Path of steepest ascent in coded and natural units

Question and conventions

I want to raise the deposition rate of a model PECVD silicon nitride process, starting from a centre setting, with three factors: SiH4 flow ξ₁, NH3 flow ξ₂ and temperature ξ₃. Flows are in sccm, cubic centimetres per minute at standard conditions, and temperature is in K. Each factor has a centre c_i and a half-range S_i > 0, and its coded value is

x_i = (ξ_i − c_i)/S_i.

The low and high settings of the design are therefore x_i = −1 and x_i = +1. The fitted plane is

ŷ = b₀ + Σ b_i x_i,

where all b_i carry the unit of the rate, nm/s, because the x_i are pure numbers. I write b for the vector of slopes, without b₀, and |b| = √(Σ b_i²). The coded radius is |x| = √(Σ x_i²). The predicted gain is the change from the centre,

g(x) = ŷ(x) − b₀ = Σ b_i x_i = b·x.

I take r > 0 and b ≠ 0 throughout.

Claim. Among all settings at coded radius r, the largest predicted gain is r|b|. It is reached at one point,

x_i = r b_i/|b|,

and the corresponding step from the centre in natural units is

d_i = ξ_i − c_i = r S_i b_i/|b|.

So the natural steps are proportional to b_i S_i, with b_i the coded slope. As r grows, the point moves along a straight ray from the centre, in coded and in natural units alike.

First derivation: completing a square in coded units

Let u = b/|b|, a vector of length 1. For any x with |x| = r, I expand the squared distance from x to the candidate point r u:

|x − r u|² = |x|² − 2r u·x + r²|u|² = 2r² − 2r u·x.

Solving for u·x gives

u·x = r − |x − r u|²/(2r).

Multiplying by |b| and using b = |b|u,

b·x = r|b| − |b| |x − r u|²/(2r).     (A)

The subtracted term is never negative, so b·x ≤ r|b|. It vanishes if and only if x = r u. This proves the size of the largest gain, the place where it is reached and the uniqueness of that place.

The natural step follows from the coding. Since ξ_i − c_i = S_i x_i, the point x_i = r b_i/|b| becomes d_i = r S_i b_i/|b|. The first derivation is complete.

Equation (A) also prices a wrong direction. Suppose I stay at radius r but miss the best point by a coded distance δ = |x − r u|. The loss is |b|δ²/(2r), which is the fraction δ²/(2r²) of the best gain. At r = 1 a miss of δ = 0.2 costs 2.0 percent of the predicted gain. Halving the miss divides the loss by four.

Second derivation: a multiplier in natural units

Now I start again from the natural variables and do not use (A). The same plane, written in the steps d_i, is

g = Σ m_i d_i, with m_i = b_i/S_i.

The m_i are natural slopes: m₁ and m₂ are in nm/s per sccm, and m₃ is in nm/s per K. The condition of coded radius r reads

Σ d_i²/S_i² = r².

This surface is an ellipsoid with half-axes r S_i. It is closed and bounded, and g is continuous, so g has a maximum on it. The gradient of the left-hand side has components 2d_i/S_i². It is nonzero everywhere on the surface, because d = 0 would require r = 0. The multiplier theorem therefore applies, and at the maximum there is a number λ with

m_i = 2λ d_i/S_i² for every i.

Since b ≠ 0, some m_i is nonzero, hence λ ≠ 0, and

d_i = S_i² m_i/(2λ).

I insert this in the constraint:

Σ S_i² m_i²/(4λ²) = r².

With Q = √(Σ S_i² m_i²), this leaves λ = +Q/(2r) or λ = −Q/(2r). The gain at the two candidate points is

g = Σ m_i d_i = Q²/(2λ) = +rQ or −rQ.

The maximum belongs to the positive sign, so

d_i = r S_i² m_i/Q, g_max = rQ.     (B)

The negative sign gives the minimum, at the opposite point of the ellipsoid. Finally, S_i m_i = b_i gives Q = |b|, and (B) becomes

d_i = r S_i b_i/|b|, g_max = r|b|.

Dividing d_i by S_i returns x_i = r b_i/|b|. The second derivation is complete.

The multiplier has a direct reading. As a function of q = r², the largest gain is |b|√q, and its derivative with respect to q is |b|/(2r) = λ. So λ is the extra gain per unit of extra squared radius.

What each route assumes

Both routes assume a plane with at least one nonzero slope, positive half-ranges, r > 0 and freedom to set the factors independently anywhere on the coded sphere. Both measure the size of a move by the same coded radius. Beyond that they use different tools.

The first route uses the rules of the Euclidean scalar product. It needs no derivative and no separate proof that a maximum exists, because (A) exhibits the bound and the point that attains it. Uniqueness and the loss at every other point come from the same line.

The second route uses differentiability of the gain and of the constraint, a nonzero constraint gradient, and the theorem that a continuous function has a maximum on a closed and bounded set. It finds two candidates and compares their gains. It works with natural slopes, so the factor S_i² appears explicitly in (B).

A worked plane

The centre of my model process is 40 sccm SiH4, 120 sccm NH3 and 570 K. The half-ranges are 10 sccm, 20 sccm and 25 K. I use a two-level design with all 8 sign combinations. The rates are made-up readings for this model.

run   x₁   x₂   x₃   rate (nm/s)
1     −1   −1   −1   0.50
2     +1   −1   −1   0.72
3     −1   +1   −1   0.41
4     +1   +1   −1   0.66
5     −1   −1   +1   0.54
6     +1   −1   +1   0.80
7     −1   +1   +1   0.48
8     +1   +1   +1   0.70

I fit by least squares. The column of ones and the three sign columns are mutually orthogonal, and each has squared length 8. The normal equations therefore separate:

b₀ = (1/8) Σ_u y_u, b_i = (1/8) Σ_u x_iu y_u,

where u now labels the runs. The results are

b₀ = 0.6012 nm/s
b₁ = 0.1187 nm/s for SiH4 flow
b₂ = −0.03875 nm/s for NH3 flow
b₃ = 0.02875 nm/s for temperature
|b| = 0.1282 nm/s.

The signs say that the path raises SiH4 flow and temperature and lowers NH3 flow.

At r = 1 the best coded point is x = (0.926, −0.302, 0.224). Multiplying each entry by its half-range gives natural steps of 9.26 sccm, −6.05 sccm and 5.61 K. The predicted gain is 0.128 nm/s.

For comparison, I can spend the same coded radius on SiH4 flow alone, x = (1, 0, 0). The predicted gain is then b₁ = 0.119 nm/s, which is 92.6 percent of the best value. This agrees with (A), because the squared miss is 2(1 − b₁/|b|) and the loss is |b| − b₁.

Walking the path

On the path |x_i| = r|b_i|/|b|. The path leaves the cube spanned by the design when the largest of these reaches 1, that is, at

r_exit = |b|/max|b_i|.

Here |b₁| is the largest slope, so r_exit = |b|/b₁ = 1.08, and SiH4 flow reaches its high setting first. The settings and predicted rates are:

r        SiH4 (sccm)   NH3 (sccm)   T (K)   ŷ (nm/s)
0        40   120   570   0.601
1/2      44.6   117.0   572.8   0.665
1        49.3   114.0   575.6   0.729
r_exit   50.0   113.5   576.1   0.740

To plan runs I may prefer to fix the step of one factor k with b_k ≠ 0 and let the others follow. Dividing the natural steps gives

d_i/d_k = b_i S_i/(b_k S_k).

If I raise SiH4 flow by 2 sccm per run, NH3 flow changes by −1.31 sccm and temperature by 1.21 K. The coded radius grows by 0.216 per run, since Δr = |b| d₁/(S₁ b₁), and the predicted rate rises by |b|Δr = 0.0277 nm/s per run.

The exit of the path from the design cube is drawn here through the coded settings x_i = r b_i/|b| against the coded radius r, with the fitted slopes b₁ = 0.1187 nm/s, b₂ = −0.03875 nm/s and b₃ = 0.02875 nm/s held fixed. All three settings follow straight lines from the centre, and SiH4 flow reaches its high setting at r_exit = 1.08. There NH3 flow is only at x₂ = −0.326 and temperature at x₃ = 0.242, both still well inside the design range.

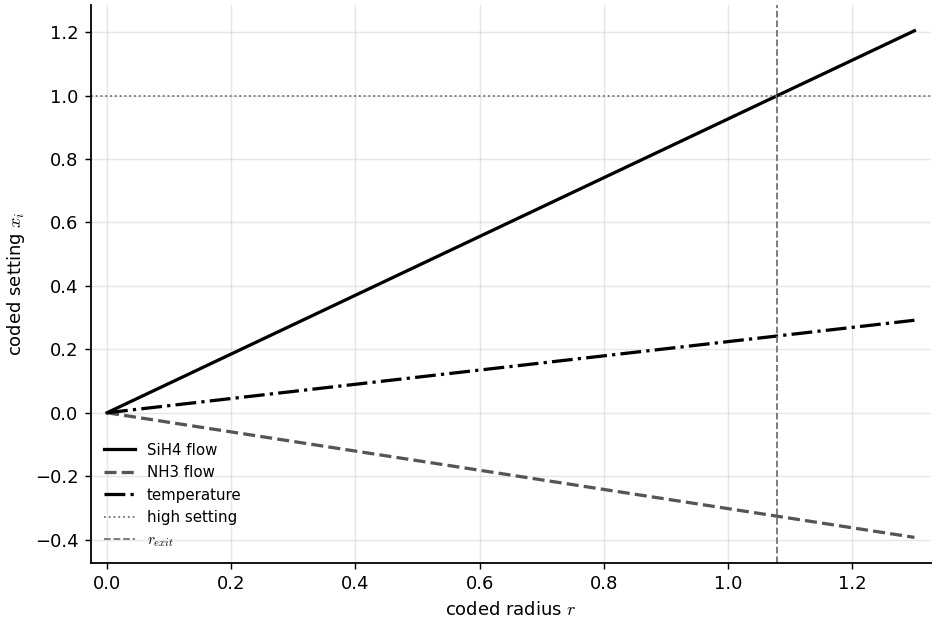

Units do not matter, half-ranges do

First I change the unit of factor i, so that all its numerical differences are multiplied by k_i > 0. Then S_i becomes k_i S_i, while x_i and the fitted b_i stay the same. The step r S_i b_i/|b| is multiplied by k_i, which is the same physical step in the new unit. The path is independent of units.

Next I keep the physical plane but choose another half-range κS_i for one factor. Its natural slope m_i is fixed, so its coded slope becomes κb_i. The product b_i S_i is multiplied by κ², and so is the step of this factor relative to the others. In the example the temperature rises by 0.605 K per sccm of SiH4. If I double the temperature half-range and re-code the same plane, this becomes 2.42 K per sccm. The direction is steepest with respect to the chosen coded distance, and the half-ranges define that distance.

This also settles a tempting mistake, which is to take natural steps proportional to the natural slopes m_i. With d_i = t m_i and t > 0, the coded step is x_i = t b_i/S_i², where S_i stands for its numerical value in the chosen unit. Scaling this to radius r gives the gain

g = r (Σ b_i²/S_i²)/√(Σ b_i²/S_i⁴).

By (A) this cannot exceed r|b|. Equality requires b_i/S_i² to be proportional to b_i, so the numerical half-ranges must agree for all factors with nonzero slope. With sccm and K the mistaken direction gives 0.123 nm/s at r = 1, against 0.128 nm/s on the correct path.

What reading error does to the promised gain

So far the plane was taken as given. Now I suppose that the mean rate is a true plane with coded slopes β_i, and that the 8 readings carry uncorrelated errors e_u of mean zero and common variance σ². Then

b_i = β_i + (1/8) Σ_u x_iu e_u.

Each b_i has mean β_i and variance σ²/8, and orthogonality of the columns makes different b_i uncorrelated. For a point x fixed before the experiment, the predicted gain b·x has variance σ²Σx_i²/8 = σ²r²/8. It depends on the radius and not on the direction.

The path point is different, because the data choose it. Summing mean squares over three slopes gives

E|b|² = |β|² + 3σ²/8,

where E denotes the mean over repetitions of the experiment. So the squared length of the fitted slope vector is too large on average. The predicted gain itself is biased the same way or not at all: the length of a vector is a convex function, and Jensen's inequality gives E(r|b|) ≥ r|β|. The true gain at the chosen point is r β·b/|b|, taking b ≠ 0 in every repetition, and the first derivation applied to β bounds it by r|β|. On average the promise is therefore at least as large as the true gain.

I can estimate the correction from the residuals. The fitted values have squared length 8(b₀² + |b|²) and are orthogonal to the residuals. The residual vector is the projection of the error vector onto the remaining 8 − 4 = 4 dimensions, so its expected squared length is 4σ². Hence

s² = [Σ_u y_u² − 8(b₀² + |b|²)]/4

is an unbiased estimate of σ². The readings give s = 0.0127 nm/s. At a point of radius 1 fixed beforehand, the estimated standard error of the gain is s/√8 = 0.00451 nm/s.

The combination |b|² − 3s²/8 is an unbiased estimate of |β|². Its square root is 0.1279 nm/s, compared with |b| = 0.1282 nm/s. The correction changes the estimated length and leaves the direction of the path, with natural steps proportional to b_i S_i, as fitted.